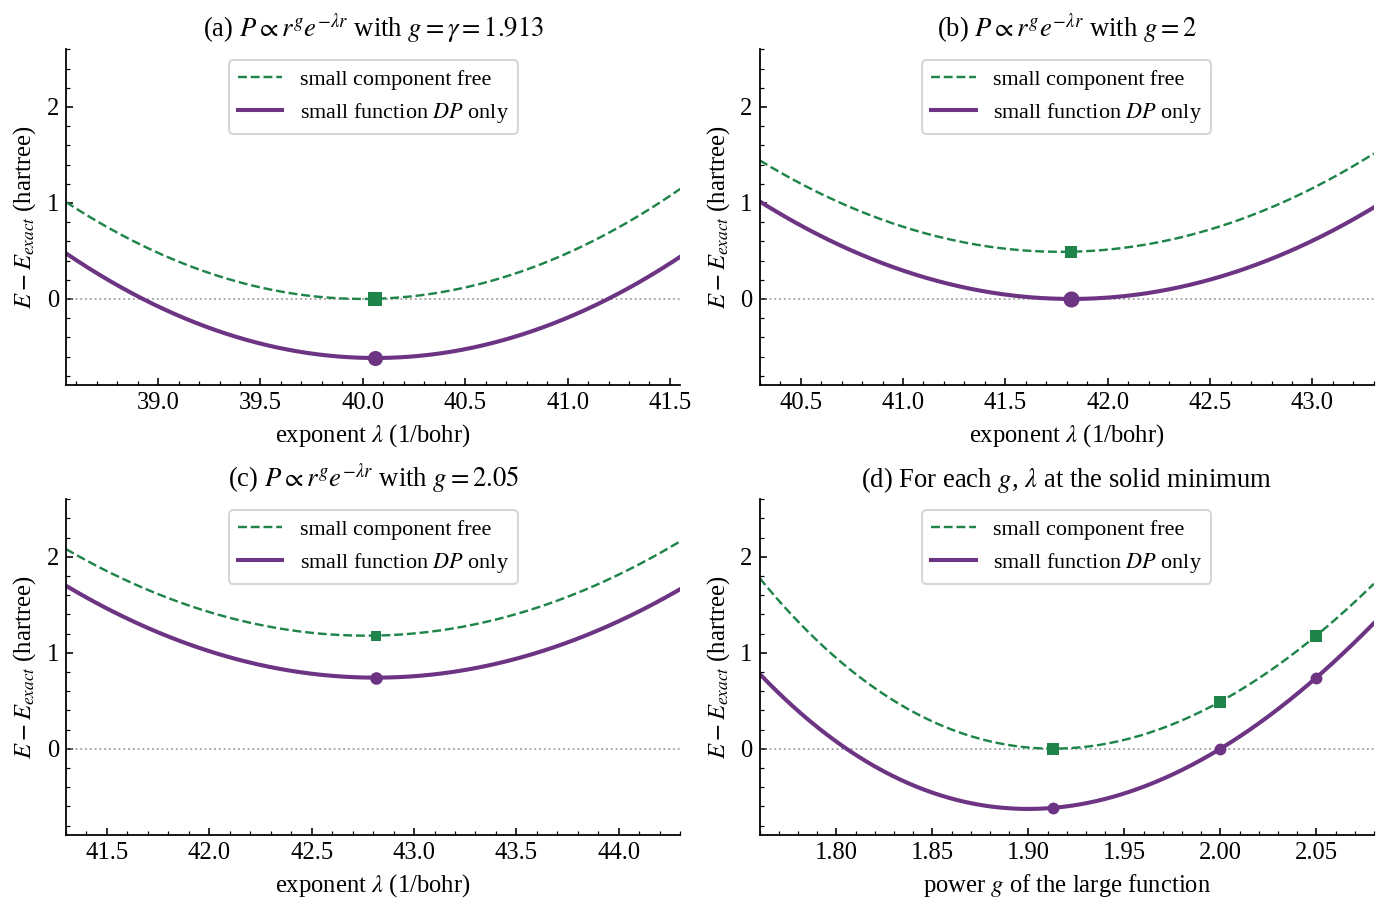

The curves show the energy error for the $2p_{3/2}$ electron of a one-electron mercury ion, from the Dirac equation with a point nucleus. The large component is a single function $P$. On the solid curves the small component is limited to a multiple of $DP = (d/dr - 2/r)P$, the shape it would have if the electron were slow.

In panel (b) the solid minimum rests on the exact energy. Either both components are right there, or two errors cancel. To decide, plan a calculation that changes only one of them: hold $P$ fixed at the purple circle and add functions to the small component alone. The electronic energy is a *maximum* with respect to the small component, so added freedom can only raise it or leave it alone. If both components are right, nothing moves. If errors cancel, the energy climbs.

The green square directly above the circle is the limit of such additions. The climb to it is the error that $DP$ had been hiding, and its height above the dotted line is the error of $P$: one length, counted once down and once up.

Run the same test in panel (a) and the square lands on the dotted line. There $P$ is exact, and the whole error of about $-0.6$ hartree belongs to the small component.